# Wavelet admissibility, reconstruction and local regularity

## Conventions and results

The Fourier transform is $\hat f(\omega)=\int f(x)e^{-i\omega x}dx$, so Plancherel's theorem reads $\|\hat f\|^2=2\pi\|f\|^2$ in the $L^2$ norm. Integrals without limits run over the real line, and a bar denotes complex conjugation. The wavelet $\psi$ is a nonzero function in $L^1\cap L^2$. For a real scale $a\ne0$ and a real position $b$,

$$\psi_{ab}(x)=|a|^{-1/2}\psi\!\left(\frac{x-b}{a}\right),\qquad W(a,b)=\int f(x)\,\overline{\psi_{ab}(x)}\,dx. \tag{1}$$

The wavelet is **admissible** if

$$C=\int\frac{|\hat\psi(\omega)|^2}{|\omega|}\,d\omega<\infty. \tag{2}$$

It has **$n$ vanishing moments** if $\int(1+|t|)^n|\psi|\,dt<\infty$ and $\int t^l\psi\,dt=0$ for $l=0,\dots,n-1$. A measurable function $f$ is **Hölder of order $s>0$ at $x_0$**, with constant $K$, if some polynomial $P$ of degree less than $s$ satisfies $|f(x)-P(x-x_0)|\le K|x-x_0|^s$ for all real $x$.

**Reconstruction theorem.** For admissible $\psi$ and $f\in L^2$,

$$\iint|W(a,b)|^2\,\frac{da\,db}{a^2}=C\|f\|^2, \tag{3}$$

$$f=\frac1C\iint W(a,b)\,\psi_{ab}\,\frac{da\,db}{a^2}. \tag{4}$$

The scales run over both signs. Equation (4) means the $L^2$ limit of the integral over $a_1<|a|<a_2$ as $a_1\to0$ and $a_2\to\infty$.

**Regularity theorem.** If $\psi$ has $n$ vanishing moments and $f$ is Hölder of order $s\le n$ at $x_0$, then

$$|W(a,b)|\le A\,|a|^{1/2}\big(|a|+|b-x_0|\big)^s,\qquad A=K\int(1+|t|)^s|\psi|\,dt. \tag{5}$$

In particular,

$$|W(a,x_0)|\le A\,|a|^{s+1/2}. \tag{6}$$

If the Hölder condition holds at every point with the same $K$, then (6) holds at every position.

Problems 1–5 prove the theorems and test their premises. Problems 6–8 apply them to a model of Cu and O backscattering.

## Problem 1. Admissibility and the mean

Show that an admissible wavelet has zero mean, and that zero mean implies admissibility if $\mu=\int|t\psi|\,dt$ is finite.

**Solution.** Since $\psi\in L^1$, its transform is continuous. If $\hat\psi(0)=\int\psi\,dt$ is nonzero, (2) diverges logarithmically at the origin.

Conversely, let $\hat\psi(0)=0$. The inequality $|e^{-i\omega t}-1|\le|\omega t|$ gives $|\hat\psi(\omega)|\le\mu|\omega|$. The range $|\omega|<1$ then contributes at most $\mu^2$ to $C$, and the remaining range at most $\|\hat\psi\|^2=2\pi\|\psi\|^2$. Thus $C$ is finite, and it is positive because $\psi\ne0$.

## Problem 2. The energy identity

Prove (3).

**Solution.** At fixed $a$, the transform (1) is the convolution of $f$ with $\overline{\psi_{a0}(-x)}$. Since $\hat\psi_{a0}(\omega)=|a|^{1/2}\hat\psi(a\omega)$, its Fourier transform with respect to $b$ is

$$\hat W(a,\omega)=|a|^{1/2}\,\hat f(\omega)\,\overline{\hat\psi(a\omega)}. \tag{7}$$

Apply Plancherel's theorem in $b$. The integrand is nonnegative, so Tonelli's theorem permits the exchange of the remaining integrals:

$$\iint|W|^2\frac{da\,db}{a^2}=\frac1{2\pi}\int|\hat f(\omega)|^2\left[\int|\hat\psi(a\omega)|^2\frac{da}{|a|}\right]d\omega.$$

For either sign of $\omega\ne0$, the variable $u=a\omega$ covers the real line and $da/|a|=du/|u|$. The bracket equals $C$, which proves (3).

## Problem 3. Reconstruction

Let $f_{12}$ be the right side of (4) restricted to $a_1<|a|<a_2$. Show that $\hat f_{12}=M\hat f$ with

$$M(\omega)=\frac1C\int_{a_1|\omega|<|u|<a_2|\omega|}\frac{|\hat\psi(u)|^2}{|u|}\,du, \tag{8}$$

and deduce (4).

**Solution.** The integral $\int W(a,b)\psi_{ab}(x)\,db$ is the convolution of $W(a,\cdot)$ with $\psi_{a0}$. By (7) its Fourier transform is $|a|\,|\hat\psi(a\omega)|^2\hat f(\omega)$. Because $\hat\psi$ is bounded, the integral over the finite band of scales converges in $L^2$ and commutes with the Fourier transform. Integration with $da/(Ca^2)$ and the substitution $u=a\omega$ give (8). Hence

$$\|f-f_{12}\|^2=\frac1{2\pi}\int(1-M)^2|\hat f|^2\,d\omega.$$

Here $0\le M\le1$, and $M(\omega)\to1$ for each $\omega\ne0$ as $a_1\to0$ and $a_2\to\infty$. Dominated convergence sends the error to zero, which proves (4).

## Problem 4. Decay at small scales

Prove (5) and (6).

**Solution.** The substitution $x=b+at$ gives, for both signs of $a$,

$$W(a,b)=|a|^{1/2}\int f(b+at)\,\overline{\psi(t)}\,dt. \tag{9}$$

The function $P(b-x_0+at)$ is a polynomial in $t$ of degree at most $n-1$. Its integral against $\overline\psi$ vanishes, so it can be subtracted from $f$ in (9). The Hölder condition then yields

$$|W(a,b)|\le K|a|^{1/2}\int|b-x_0+at|^s\,|\psi(t)|\,dt.$$

The inequality $|b-x_0+at|\le(|a|+|b-x_0|)(1+|t|)$ gives (5), and $A$ is finite because $s\le n$. Setting $b=x_0$ gives (6). If one $K$ serves at every point, choose $x_0=b$ for each $b$.

## Problem 5. Sharpness

Use $\psi(t)=(1-t^2)e^{-t^2/2}$ to show that the exponent in (6) is attained, that the premise $s\le n$ cannot be dropped, and that regularity at $x_0$ does not imply (6) at other positions.

**Solution.** Define $I_s=\int|t|^se^{-t^2/2}dt=2^{(s+1)/2}\,\Gamma\big(\tfrac{s+1}2\big)$, which obeys $I_{s+2}=(s+1)I_s$. For $f=|x|^s$, equation (9) gives

$$W(a,0)=(I_s-I_{s+2})\,|a|^{s+1/2}=-sI_s\,|a|^{s+1/2}. \tag{10}$$

The case $s=0$ shows that $\psi$ has zero mean. Being even, it has $n=2$ vanishing moments. For $0<s\le2$, the function $|x|^s$ is Hölder of order $s$ at the origin with $P=0$, and (10) attains the exponent of (6).

The function $x^2$ is Hölder of order 3 at the origin, with $P=x^2$. By (10) its transform there is proportional to $|a|^{5/2}$, which exceeds any multiple of $|a|^{7/2}$ as $a\to0$.

Finally, $f=|x-1|^{1/4}-1$ is Hölder of order $1/2$ at the origin, since $|f|\le\big||x-1|^{1/2}-1\big|\le|x|^{1/2}$. Translating (10) gives $W(a,1)=-\tfrac14I_{1/4}|a|^{3/4}$, which exceeds any multiple of $|a|$ as $a\to0$.

## Problem 6. The Morlet wavelet

For $\eta>0$ let

$$\psi(t)=\frac{(e^{i\eta t}-\kappa)\,e^{-t^2/2}}{\sqrt{2\pi}},\qquad \kappa=e^{-\eta^2/2}. \tag{11}$$

Show that this wavelet is admissible with $n=1$, find $C$, and reduce (4) to positive scales for real $f$.

**Solution.** Two Gaussian integrals give

$$\hat\psi(\omega)=e^{-(\omega-\eta)^2/2}-\kappa e^{-\omega^2/2}=\kappa\,e^{-\omega^2/2}\,(e^{\eta\omega}-1).$$

Thus $\hat\psi(0)=0$, and Problem 1 gives admissibility. Without the subtracted term the mean would be $\kappa$ and $C$ would diverge. The first moment is $\int t\psi\,dt=i\hat\psi'(0)=i\eta\kappa\ne0$, so $n=1$.

Adding the contributions of $\omega$ and $-\omega$ to (2) gives

$$C=\kappa^2\int_0^\infty e^{-\omega^2}\,(2\cosh2\eta\omega-4\cosh\eta\omega+2)\,\frac{d\omega}{\omega}.$$

The power series of the bracket has nonnegative terms and can be integrated term by term. With $\int_0^\infty\omega^{2m-1}e^{-\omega^2}d\omega=(m-1)!/2$,

$$C=\kappa^2\sum_{m=1}^\infty\frac{(4^m-2)\,(m-1)!}{(2m)!}\,\eta^{2m}.$$

For $\eta$ = 6, the sum gives $C$ = 0.2997.

Since $\psi(-t)=\overline{\psi(t)}$, reversing the sign of $a$ conjugates $\psi_{ab}$, and for real $f$ it conjugates $W$ as well. Therefore

$$f=\frac2C\,\operatorname{Re}\int_0^\infty\frac{da}{a^2}\int W(a,b)\,\psi_{ab}\,db. \tag{12}$$

## Problem 7. The transform of one backscattering path

In the single-scattering description of extended X-ray absorption fine structure (EXAFS), a neighbour at distance $R$ contributes an amplitude times $\sin[2kR+\Phi(k)]$, where $k$ is the photoelectron wavenumber. Assume a linear phase $\Phi$ and a Gaussian weighted amplitude, both continued to the whole $k$ axis. Path $j$ then contributes

$$f_j(k)=B\,e^{-(k-k_j)^2/2w^2}\cos(qk+\phi_j),\qquad q=2r,$$

where $B>0$ and $r=R+\Phi'/2>0$ is the apparent distance. Find its Morlet transform for $a>0$, and its widths in wavenumber and distance.

**Solution.** The variable $x$ is now $k$, so $a$ and $b$ are inverse lengths. Put $d=b-k_j$ and $D=w^2+a^2$. Splitting the cosine and the wavelet into exponentials leads to integrals over $v=k-k_j$ of the form

$$G_j(p,\nu)=\frac1{\sqrt{2\pi}\,a}\int e^{-v^2/2w^2+ipv}\,e^{-(v-d)^2/2a^2-i\nu(v-d)/a}\,dv.$$

The two Gaussians multiply to $e^{-d^2/2D}$ times a Gaussian with centre $dw^2/D$ and variance $a^2w^2/D$. Its Fourier integral gives

$$G_j(p,\nu)=\frac w{\sqrt D}\exp\left[-\frac{d^2+w^2(ap-\nu)^2}{2D}+i\,\frac{d\,(pw^2+\nu a)}{D}\right],$$

and the transform is

$$W_j=\frac{B\sqrt a}2\sum_\pm e^{\pm i(qk_j+\phi_j)}\big[G_j(\pm q,\eta)-\kappa\,G_j(\pm q,0)\big]. \tag{13}$$

At fixed $a$, the modulus of the term $G_j(q,\eta)$ is a Gaussian in $b$ centred on $k_j$ and a Gaussian in $r$ centred on $\eta/2a$. Their standard deviations are

$$\sigma_k=\sqrt{w^2+a^2},\qquad\sigma_r=\tfrac12\sqrt{w^{-2}+a^{-2}}.$$

At the matched scale $a=\eta/q$, raising $\eta$ therefore narrows the response in distance and widens it in wavenumber. At this scale the phase of $G_j(q,\eta)$ is $qd$, and (13) becomes

$$W_j=\frac{Bw\sqrt a}{2\sqrt D}\,e^{-(b-k_j)^2/2D}\,e^{i(qb+\phi_j)}\,(1+\epsilon_j). \tag{14}$$

The moduli of the other three terms bound the remainder:

$$|\epsilon_j|\le\rho=e^{-2\eta^2w^2/D}+2\kappa\,e^{-\eta^2w^2/2D}.$$

## Problem 8. Cu versus O in a model of CuO

Model the weighted EXAFS around an absorbing Cu atom as $f=f_{\rm O}+f_{\rm Cu}$, with the same $B$, $w$ and $r$ for both paths. The assumed parameters are $r$ = 2.5 Å, $w$ = 1.5 Å⁻¹, $k_{\rm O}$ = 5 Å⁻¹ and $k_{\rm Cu}$ = 10 Å⁻¹. All results below belong to this model. Take $\eta$ = 6.

(a) Using (14) without $\epsilon_j$, find when a minimum of $|W|$ separates the two backscatterers, and locate the maxima for equal phases.

(b) Find the fraction of the Fourier component at $\omega=q$ that is recovered from the scales with $\eta/2a$ between 1.5 Å and 3.5 Å.

(c) Show that small scales distinguish a step in the signal from the two paths.

**Solution.** (a) Both paths have the matched scale $a$ = 1.20 Å⁻¹, so they must be distinguished by position $b$. At this scale $\sigma_k$ = 1.92 Å⁻¹, $\sigma_r$ = 0.534 Å and $\rho$ = 5.2 × 10⁻¹³.

Put $\Delta=k_{\rm Cu}-k_{\rm O}$, $\delta=\phi_{\rm Cu}-\phi_{\rm O}$ and $y=b-(k_{\rm O}+k_{\rm Cu})/2$. Adding the two terms (14) gives

$$|W|^2\propto e^{-y^2/D}\left[\cosh\frac{y\Delta}{D}+\cos\delta\right].$$

The coefficient of $y^2$ in the expansion of the right side about $y=0$ is $\Delta^2/2D^2-(1+\cos\delta)/D$. The midpoint is thus a minimum when $\Delta^2>2D(1+\cos\delta)$. This inequality holds for every relative phase when $\Delta>2\sigma_k$. For $\Delta>2w$ that condition is equivalent to

$$\eta<\eta_{\max}=q\sqrt{\Delta^2/4-w^2}.$$

The model has $\eta_{\max}$ = 10, so the chosen wavelet separates O from Cu for every $\delta$.

For $\delta=0$, the modulus is proportional to $e^{-y^2/2D}\cosh(y\Delta/2D)$. Its maxima are the nonzero roots of

$$y=\frac\Delta2\tanh\frac{y\Delta}{2D}.$$

The O maximum lies at $b$ = 5.22 Å⁻¹ and the Cu maximum at $b$ = 9.78 Å⁻¹. Each is displaced from its envelope centre towards the other by 0.22 Å⁻¹. At the midpoint, $|W|$ is 0.826 of its maximum.

The plot below shows $|W|/(B\sqrt a)$ from (14) against $b$ for $\delta=0$ and three values of $\eta$, each at its matched scale $a=\eta/q$, with $r$ = 2.5 Å and $w$ = 1.5 Å⁻¹ held fixed. For $\eta$ = 6 the O and Cu maxima are distinct and lie slightly inside the envelope centres $k_{\rm O}$ and $k_{\rm Cu}$. They merge into a flat top at $\eta_{\max}$ = 10, and for $\eta$ = 14 a single peak at the midpoint remains.

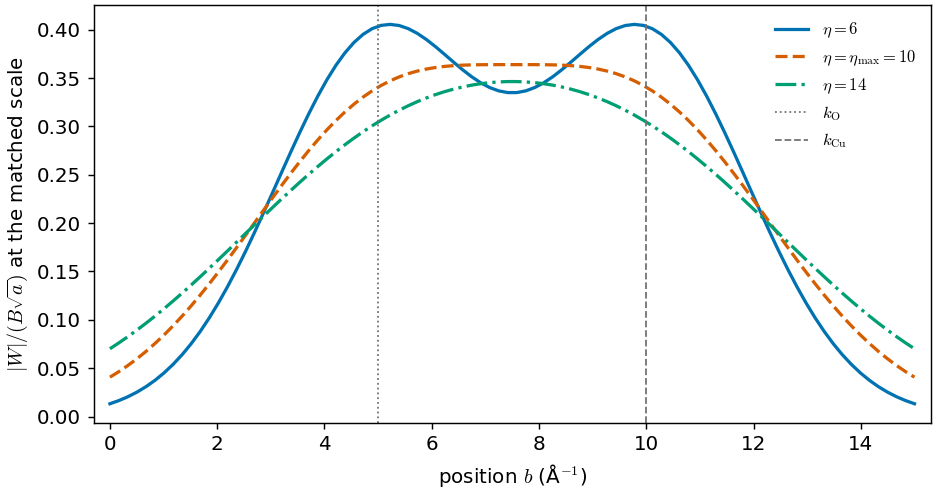

(b) The band runs from $a_1$ = 0.857 Å⁻¹ to $a_2$ = 2 Å⁻¹. Restricting (12) to it multiplies $\hat f$ by the function (8), and quadrature gives $M(q)$ = 0.989. The factor is the same for both paths, because $M$ does not depend on $k_j$.

(c) The slope of each envelope is at most $Be^{-1/2}/w$ in modulus, so $|f'|\le K=2B(q+e^{-1/2}/w)$. Hence $f$ is Hölder of order $s=n=1$ at every point. Since $|\psi|\le(1+\kappa)e^{-t^2/2}/\sqrt{2\pi}$, the bound (6) holds at every $b$ in the form

$$|W(a,b)|\le A'a^{3/2},\qquad A'=K(1+\kappa)\big(1+\sqrt{2/\pi}\big),$$

with $A'/B$ = 19.4 Å.

By (9), a step of height $h$ at $k_s$ adds $h\sqrt a\int_0^\infty\overline\psi\,dt$ to $W(a,k_s)$. The real part of $\psi$ is even with zero mean and contributes nothing. The imaginary part involves $S(\eta)=\int_0^\infty e^{-t^2/2}\sin\eta t\,dt$. Integration by parts gives $S'=1-\eta S$ with $S(0)=0$, so the added term is

$$-iJh\sqrt a,\qquad J=\frac{S(\eta)}{\sqrt{2\pi}}=\frac1{\sqrt{2\pi}}\int_0^\eta e^{(u^2-\eta^2)/2}\,du,$$

with $J$ = 0.0685. At $b=k_s$ the modulus of the step's contribution is at least $J|h|/(A'a)$ times that of the Cu and O paths together. A step of any nonzero height therefore dominates the transform there as $a\to0$.